# Delta-layer response of the mixing and information-depth model

## Statement

A thin layer of an element A, of thickness $d$, is buried at depth $z_0$ in a matrix B. An ion beam erodes the solid and keeps a zone of thickness $w$, the mixing length, homogeneous below the receding surface. The signal of A leaves the solid with an escape depth $q$. For $z_0>w$ and in the thin-layer limit $d\ll w,q$, the signal at eroded depth $z$, in units of the signal of pure A, is

$$
I(z)=\begin{cases}\dfrac{d}{q}\,\exp\!\left[-\dfrac{z_0-z}{q}\right], & z<z_0-w,\\[2ex] \dfrac{d}{w}\left(1-e^{-w/q}\right)\exp\!\left[-\dfrac{z-z_0+w}{w}\right], & z\ge z_0-w.\end{cases}\tag{1}
$$

With the first branch continued to $z\to-\infty$, the area of this profile is $d$ for all $w$ and $q$. Its centroid $\bar z$ and variance $\sigma^2$ are

$$
\bar z=z_0-\Delta,\qquad \Delta=(w+q)\,e^{-w/q},\qquad \sigma^2=w^2+2q\Delta-\Delta^2 .\tag{2}
$$

A record that starts at $z=0$ lacks the fraction $e^{-z_0/q}$ of this area. Problems 1 to 5 prove these statements, Problem 6 extends them to a layer of finite thickness, and Problems 7 and 8 apply them to a model of a Cr layer in Ni.

## Premises and conventions

Depths are measured along the surface normal and are positive into the solid. The depth $s$ of a point is counted from the original surface, the eroded depth $z$ is the position of the current surface on the same scale, and $x=s-z$ is the depth below the current surface. The atomic fraction of A before sputtering is $c_0(s)$. The results hold under four premises.

1. **Geometry.** The sample is semi-infinite and laterally uniform, and its surface stays flat. Atoms of A and B occupy the same volume and no projectile atoms are retained, so an amount of A per unit area can be expressed as a thickness of pure A.
2. **Mixing.** The zone $0\le x<w$ has a uniform atomic fraction $C(z)$ of A, and the solid below it keeps its original composition. The length $w$ is constant from $z=0$ on.
3. **Erosion.** The material removed has the composition $C(z)$ of the zone, which means that there is no preferential sputtering.
4. **Detection.** An atom of A at depth $x$ contributes to the signal in proportion to $e^{-x/q}$, where $q$ is independent of composition. The signal of pure A is 1.

The layer consists of pure A and occupies $|s-z_0|<d/2$. It starts below the mixing zone, $z_0-d/2>w$, so that $C(0)=0$. The thin-layer limit replaces it by $c_0(s)=d\,\delta(s-z_0)$, with $\delta$ the Dirac delta function. The abbreviations used throughout are

$$
u=z-z_0,\qquad r=\frac{w}{q},\qquad \varepsilon=e^{-r}.
$$

The area of a profile is $M_0=\int I\,dz$, its centroid is $\bar z=M_0^{-1}\int zI\,dz$, and its variance is $M_0^{-1}\int(z-\bar z)^2I\,dz$. These integrals run over the whole real axis unless other limits are given.

## Problem 1. The composition of the mixing zone

*Show that the zone obeys*

$$
w\,\frac{dC}{dz}=c_0(z+w)-C(z),\tag{3}
$$

*and that for a thin layer*

$$
C=0\quad(u<-w),\qquad C=\frac{d}{w}\,e^{-(u+w)/w}\quad(u\ge -w).\tag{4}
$$

**Solution.** The zone holds the amount $wC$ of A. When the surface recedes by $dz$, the amount $C\,dz$ is removed, by premise 3. The floor of the zone, at $s=z+w$, advances by the same $dz$ and takes in the amount $c_0(z+w)\,dz$ from the undisturbed solid. The difference is $w\,dC$, which gives Eq. (3).

Multiplication by $e^{z/w}/w$ turns Eq. (3) into

$$
\frac{d}{dz}\left(Ce^{z/w}\right)=\frac{1}{w}\,c_0(z+w)\,e^{z/w}.
$$

Integration from $C(0)=0$, with the position $s$ of the floor as the variable, gives

$$
C(z)=\frac1w\int_w^{z+w}c_0(s)\,e^{-(z-s+w)/w}\,ds .\tag{5}
$$

For $c_0=d\,\delta(s-z_0)$ the integral vanishes until the floor reaches the layer at $z=z_0-w$. From there on it takes the value in Eq. (4).

The total amount removed is $\int C\,dz=d$, so Eq. (4) conserves the atoms of A. The decay begins a distance $w$ before $z_0$ and has the mean length $w$, so the centroid of $C(z)$ is $z_0$. When the surface reaches $z_0$, the zone still holds $wC=d/e$.

## Problem 2. The signal

*Show that, for any original profile that vanishes at $s<w$, the signal is the convolution*

$$
I(z)=\int c_0(s)\,g(z-s)\,ds,\qquad
g(u)=\begin{cases}\dfrac1q\,e^{u/q}, & u<-w,\\[2ex] \dfrac{1-\varepsilon}{w}\,e^{-(u+w)/w}, & u\ge -w,\end{cases}\tag{6}
$$

*and deduce Eq. (1).*

**Solution.** By premise 4 the signal is the average of the current composition with the weight $e^{-x/q}/q$, whose integral over $x>0$ is 1. By premise 2 the composition is $C(z)$ for $x<w$ and $c_0(z+x)$ for $x>w$. The weight of the mixing zone is

$$
\frac1q\int_0^w e^{-x/q}\,dx=1-\varepsilon ,
$$

and therefore

$$
I(z)=(1-\varepsilon)\,C(z)+\frac1q\int_w^\infty c_0(z+x)\,e^{-x/q}\,dx .\tag{7}
$$

Insert Eq. (5) in the first term and put $s=z+x$ in the second:

$$
I(z)=\frac{1-\varepsilon}{w}\int_w^{z+w}c_0(s)\,e^{-(z-s+w)/w}\,ds+\frac1q\int_{z+w}^\infty c_0(s)\,e^{(z-s)/q}\,ds .
$$

The first integral covers $z-s>-w$ and the second covers $z-s<-w$. Their kernels are the two branches of $g(z-s)$, which proves Eq. (6).

For the thin layer, Eq. (6) becomes $I=d\,g(z-z_0)$, and this is Eq. (1). The first branch is the signal of the intact layer, seen through a cover of thickness $z_0-z$. The second branch is the signal of the mixing zone after it has taken up the layer.

## Problem 3. The edges and the maximum

*Show that the thin-layer signal jumps upward at $z=z_0-w$ by the factor*

$$
J=\frac{e^{r}-1}{r}>1,\tag{8}
$$

*that its maximum lies there, and that its two logarithmic slopes determine $q$ and $w$ separately.*

**Solution.** Just before $u=-w$ the signal is $d\varepsilon/q$, and just after it is $d(1-\varepsilon)/w$. The ratio is $(1-\varepsilon)/(r\varepsilon)$, which equals Eq. (8), and it exceeds 1 because $e^r>1+r$ for $r>0$. The jump arises because the atoms of A move from the depth $w$, where the attenuation factor is $\varepsilon$, into the whole zone, where its mean is $(1-\varepsilon)/r$.

Differentiation of Eq. (1) gives

$$
\frac{d\ln I}{dz}=\frac1q\quad(u<-w),\qquad \frac{d\ln I}{dz}=-\frac1w\quad(u>-w).\tag{9}
$$

The signal thus rises, jumps upward and then falls. Its maximum, of height $d(1-\varepsilon)/w$, lies at $z_0-w$ whatever the value of $q$. The slope of the leading edge gives $q$, and the slope of the trailing edge gives $w$.

## Problem 4. The area

*Show that the two branches have the areas $d\varepsilon$ and $d(1-\varepsilon)$, and find the area of a record that starts at $z=0$.*

**Solution.** The two parts of the kernel give

$$
\int_{-\infty}^{-w}\frac{e^{u/q}}{q}\,du=\varepsilon,\qquad
\int_{-w}^{\infty}\frac{1-\varepsilon}{w}\,e^{-(u+w)/w}\,du=1-\varepsilon .
$$

Their sum is 1, so $M_0=d$ for all $w$ and $q$. The ratio $w/q$ decides how the area is divided: the fraction $\varepsilon$ is collected from the intact layer and the rest from the mixing zone.

The start of the record, $z=0$, corresponds to $u=-z_0$, which lies on the first branch because $z_0>w$. The part of the kernel before this point has the area

$$
\eta=\int_{-\infty}^{-z_0}\frac{e^{u/q}}{q}\,du=e^{-z_0/q}.
$$

The recorded area is therefore $d(1-\eta)$. It is independent of $w$ and tends to $d$ for $z_0\gg q$.

## Problem 5. The centroid and the variance

*Prove Eq. (2). Show that $0<\Delta<q$ and $w^2<\sigma^2<w^2+q^2$, and find the centroid of a record that starts at $z=0$.*

**Solution.** An exponential distribution with decay length $\ell$ has the moments

$$
\frac1\ell\int_0^\infty t^n e^{-t/\ell}\,dt=n!\,\ell^n ,
$$

so its mean lies a distance $\ell$ from its edge and its variance is $\ell^2$. Both branches of $g$ have their edge at $u=-w$. The first extends toward smaller $u$ with $\ell=q$, and the second toward larger $u$ with $\ell=w$:

| Branch | Weight | Mean of $u$ | Variance |
|---|---|---|---|
| Intact layer | $\varepsilon$ | $-(w+q)$ | $q^2$ |
| Mixing zone | $1-\varepsilon$ | $0$ | $w^2$ |

Let angle brackets denote averages with the weight $g$. The weighted sum of the two means is

$$
\langle u\rangle=-\varepsilon\,(w+q)=-\Delta ,
$$

so the centroid lies $(w+q)e^{-w/q}$ before $z_0$. The whole shift comes from the signal of the intact layer, since the second branch is centred on $z_0$. The second moment is

$$
\langle u^2\rangle=\varepsilon\left[(w+q)^2+q^2\right]+(1-\varepsilon)\,w^2=w^2+2q\Delta .
$$

Subtraction of $\langle u\rangle^2=\Delta^2$ gives the variance in Eq. (2).

The shift can be written $\Delta=q(1+r)e^{-r}$, and $e^r>1+r$ then gives $0<\Delta<q$. The variance can be written

$$
\sigma^2=w^2+q^2-(q-\Delta)^2 ,
$$

and $0<q-\Delta<q$ places it between $w^2$ and $w^2+q^2$.

For $q\to0$ the response has the shift 0 and the variance $w^2$, and for $w\to0$ it has the shift $q$ and the variance $q^2$. Means and variances add under convolution, so the convolution of these two limiting responses has the shift $q$ and the variance $w^2+q^2$. By the bounds just proved, $g$ differs from that convolution for all positive $w$ and $q$.

The derivatives of the shift are

$$
\frac{\partial\Delta}{\partial w}=-r\varepsilon,\qquad \frac{\partial\Delta}{\partial q}=(1+r+r^2)\,\varepsilon .\tag{10}
$$

A longer mixing length thus moves the centroid toward $z_0$, and a longer escape depth moves it away. The product $re^{-r}$ has its maximum at $r=1$, so $|\partial\Delta/\partial w|\le 1/e$.

A record that starts at $z=0$ lacks an exponential piece of weight $\eta$ whose mean is $u=-(z_0+q)$. Removing this piece and dividing by the remaining weight gives

$$
\bar z_{\mathrm{rec}}=z_0-\frac{\Delta-\eta\,(z_0+q)}{1-\eta}.
$$

The shift in this expression tends to $\Delta$ as $z_0\to\infty$ at fixed $w$ and $q$.

## Problem 6. A layer of finite thickness

*Show that a layer of thickness $d$ centred at $z_0$ gives*

$$
I=\begin{cases}2\sinh\!\left(\dfrac{d}{2q}\right)e^{u/q}, & u\le -w-\dfrac d2,\\[2ex] 1-(1-\varepsilon)\,e^{-(u+w+d/2)/w}-e^{(u-d/2)/q}, & |u+w|<\dfrac d2,\\[2ex] 2(1-\varepsilon)\sinh\!\left(\dfrac{d}{2w}\right)e^{-(u+w)/w}, & u\ge -w+\dfrac d2.\end{cases}\tag{11}
$$

*Show that its area is $d$, its centroid is $z_0-\Delta$ and its variance is $\sigma_d^2=\sigma^2+d^2/12$. Show also that for $d\le w\ln J$ its maximum is*

$$
I_{\max}=(1-\varepsilon)\left(1-e^{-d/w}\right)\quad\text{at}\quad z_{\max}=z_0-w+\frac d2 .\tag{12}
$$

**Solution.** Let $S(u)$ be the integral of $g$ from $-\infty$ to $u$:

$$
S(u)=e^{u/q}\quad(u<-w),\qquad S(u)=1-(1-\varepsilon)\,e^{-(u+w)/w}\quad(u\ge-w).
$$

With $t=s-z_0$, Eq. (6) becomes

$$
I=\int_{-d/2}^{d/2}g(u-t)\,dt=S\!\left(u+\tfrac d2\right)-S\!\left(u-\tfrac d2\right).
$$

The three lines of Eq. (11) are the cases in which both arguments lie below $-w$, one lies on each side, and both lie above. The jump of the thin layer is replaced by a continuous passage over an interval of length $d$, during which the floor of the zone crosses the layer.

Outside this interval the slopes in Eq. (9) are unchanged. The signal there is that of Eq. (1) multiplied by

$$
\frac{2\ell}{d}\sinh\frac{d}{2\ell}=1+\frac{d^2}{24\,\ell^2}+\dots,
$$

with $\ell=q$ on the leading edge and $\ell=w$ on the trailing edge. Both factors tend to 1 for $d\ll w,q$, which is the condition stated for Eq. (1). The fraction of the area that lies before $z=0$ becomes

$$
\eta_d=\frac{2q}{d}\sinh\!\left(\frac{d}{2q}\right)e^{-z_0/q}.\tag{13}
$$

For the moments, substitute $v=u-t$:

$$
\int u^nI\,du=\int_{-d/2}^{d/2}dt\int(v+t)^n\,g(v)\,dv .
$$

Terms odd in $t$ vanish, and the mean of $t^2$ over the layer is $d^2/12$. The results for $n=0,1,2$ are $d$, $-d\,\Delta$ and $d\,(w^2+2q\Delta+d^2/12)$. The area and the centroid are therefore those of the thin layer, and the variance is larger by $d^2/12$.

The signal rises in the first range of Eq. (11) and falls in the third. In the middle range its slope is $g(u+d/2)-g(u-d/2)$, where the first term decreases with $u$ and the subtracted term increases. The slope is thus smallest at the end of that range, where it approaches

$$
\frac{1-\varepsilon}{w}\,e^{-d/w}-\frac{\varepsilon}{q}.
$$

This is non-negative when $e^{d/w}\le J$, that is, when $d\le w\ln J$. The signal then rises through the whole middle range and peaks at $u=-w+d/2$, where the third line of Eq. (11) gives Eq. (12).

## Problem 7. A Cr layer in a Ni contact film

*A model Ni contact film contains a Cr layer of thickness $d$ = 0.2 nm centred at $z_0$ = 20 nm. It is profiled with Ar$^+$ ions of 1 keV, whose effect is represented by an assumed mixing length $w$ = 2 nm. Two Cr signals, $\alpha$ and $\beta$, are recorded, with assumed escape depths $q_\alpha$ = 0.5 nm and $q_\beta$ = 1.5 nm. Take premises 1 to 4 to hold, with Cr as A and Ni as B, so that the results are those of this model. Find the centroid, width and maximum of each profile. Compare the errors in $z_0$ that a small error in $w$ produces when the layer is located from the maximum and from the centroid.*

**Solution.** The layer starts below the mixing zone, since $z_0-d/2>w$. Equations (2), (8), (12) and (13), with the variance from Problem 6, give the following values.

| Quantity | Signal $\alpha$ | Signal $\beta$ |
|---|---|---|
| $r=w/q$ | 4 | 1.33 |
| $\varepsilon$ | 0.0183 | 0.264 |
| Jump factor $J$ | 13.4 | 2.10 |
| $w\ln J$ (nm) | 5.19 | 1.48 |
| Shift $\Delta$ (nm) | 0.0458 | 0.923 |
| Centroid $\bar z$ (nm) | 19.95 | 19.08 |
| Standard deviation $\sigma_d$ (nm) | 2.01 | 2.43 |
| Maximum $I_{\max}$ | 0.0934 | 0.0701 |
| Missing fraction $\eta_d$ | 4.3 × 10⁻¹⁸ | 1.6 × 10⁻⁶ |

Both profiles have the area $d$ = 0.2 nm, apart from the missing fractions in the last row. Both satisfy $d<w\ln J$, so Eq. (12) applies, and both maxima lie at 18.10 nm. This is 1.90 nm before the centre of the layer.

At that depth the Cr fraction of the mixing zone is $1-e^{-d/w}$ = 0.0952, although the layer was pure Cr. The thin-layer height $d(1-\varepsilon)/w$ exceeds $I_{\max}$ by the factor $(d/w)/(1-e^{-d/w})$ = 1.051, which is the same for both signals.

The two centroids differ by 0.877 nm, although both signals come from one layer. Each lies closer to $z_0$ than the maximum does, and that of the signal with the shorter escape depth lies closest.

Compared with signal $\alpha$ ($q_\alpha$ = 0.5 nm), signal $\beta$ ($q_\beta$ = 1.5 nm) has a longer leading edge and a lower maximum, as the plot of Eq. (11) for $d$ = 0.2 nm, $z_0$ = 20 nm and $w$ = 2 nm shows. Both profiles rise steeply while the floor of the zone crosses the layer, peak at 18.10 nm and then decay with the same length $w$. The larger area under the leading edge of signal $\beta$ moves its centroid $\bar z_\beta$ toward the surface, whereas $\bar z_\alpha$ stays close to $z_0$.

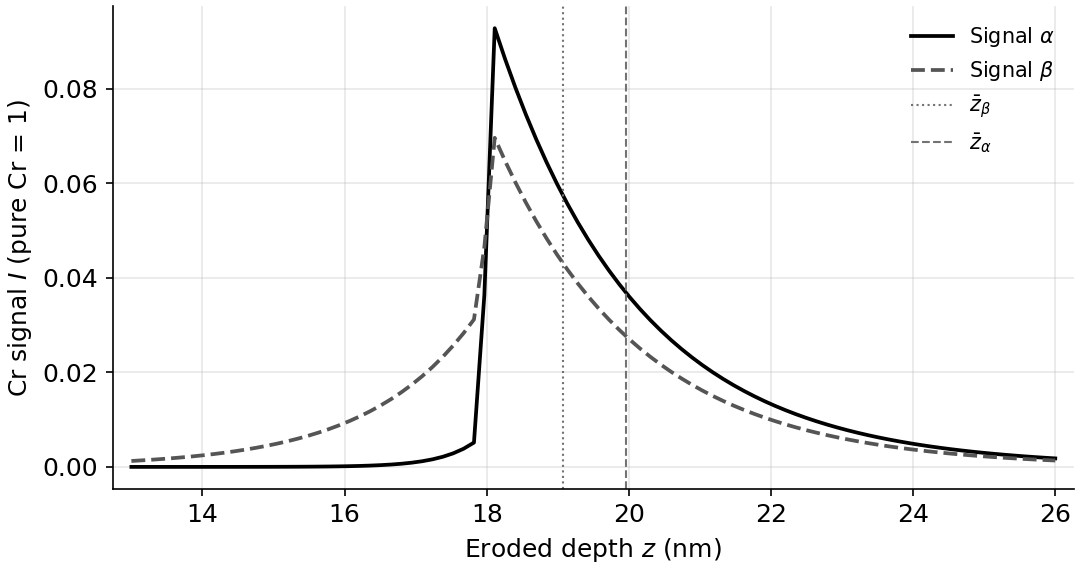

Locating the layer from the maximum uses $z_0=z_{\max}+w-d/2$, so an error $\delta w$ enters $z_0$ in full. Locating it from the centroid uses $z_0=\bar z+\Delta$. At known $q$ and to first order, Eq. (10) then gives the error $-r\varepsilon\,\delta w$, whose magnitude is 0.073 times that of $\delta w$ for signal $\alpha$ and 0.35 times for signal $\beta$.

## Problem 8. Thickness and depth from a profile

*A second model film of Ni with a Cr layer is profiled with the same ions, using a Cr signal of unknown escape depth. The readings are made up for this exercise. The profile has the area $M_0$ = 0.30 nm and the centroid $\bar z$ = 11.60 nm, and it passes through the four points below. Find $q$, $w$, $d$ and $z_0$, and check that they reproduce the points.*

| Point $i$ | Edge | $z_i$ (nm) | $I_i$ |
|---|---|---|---|
| 1 | leading | 8.0 | 0.0055 |
| 2 | leading | 9.5 | 0.0247 |
| 3 | trailing | 12.0 | 0.0478 |
| 4 | trailing | 16.0 | 0.0065 |

**Solution.** By Problem 6, the slopes in Eq. (9) hold on the outer parts of the profile for any layer thickness. Hence

$$
q=\frac{z_2-z_1}{\ln(I_2/I_1)},\qquad w=\frac{z_4-z_3}{\ln(I_3/I_4)},
$$

which gives $q$ = 1.00 nm and $w$ = 2.00 nm.

Take the given area and centroid as those of the profile continued to $z\to-\infty$. The area then gives $d=M_0$ = 0.30 nm. Equation (2) gives $\Delta$ = 0.40 nm, and so $z_0=\bar z+\Delta$ = 12.00 nm. With these values Eq. (13) puts the fraction of the area before $z=0$ at 6 × 10⁻⁶.

The floor of the zone crosses the layer between $z_0-w-d/2$ = 9.85 nm and $z_0-w+d/2$ = 10.15 nm. Points 1 and 2 lie before this interval and points 3 and 4 after it, as the use of Eq. (9) requires.

The first line of Eq. (11) gives 0.00547 and 0.0246 for points 1 and 2, and the third line gives 0.0478 and 0.00650 for points 3 and 4. The largest relative deviation from the readings is 0.5 %. The ratios $I_2/I_1$ and $I_3/I_4$ were used to fix $q$ and $w$, so this comparison checks the heights of the two edges against the area and the centroid.

The Cr layer of the model is therefore 0.30 nm thick and centred at 12.00 nm, which is 0.40 nm deeper than the centroid of its profile.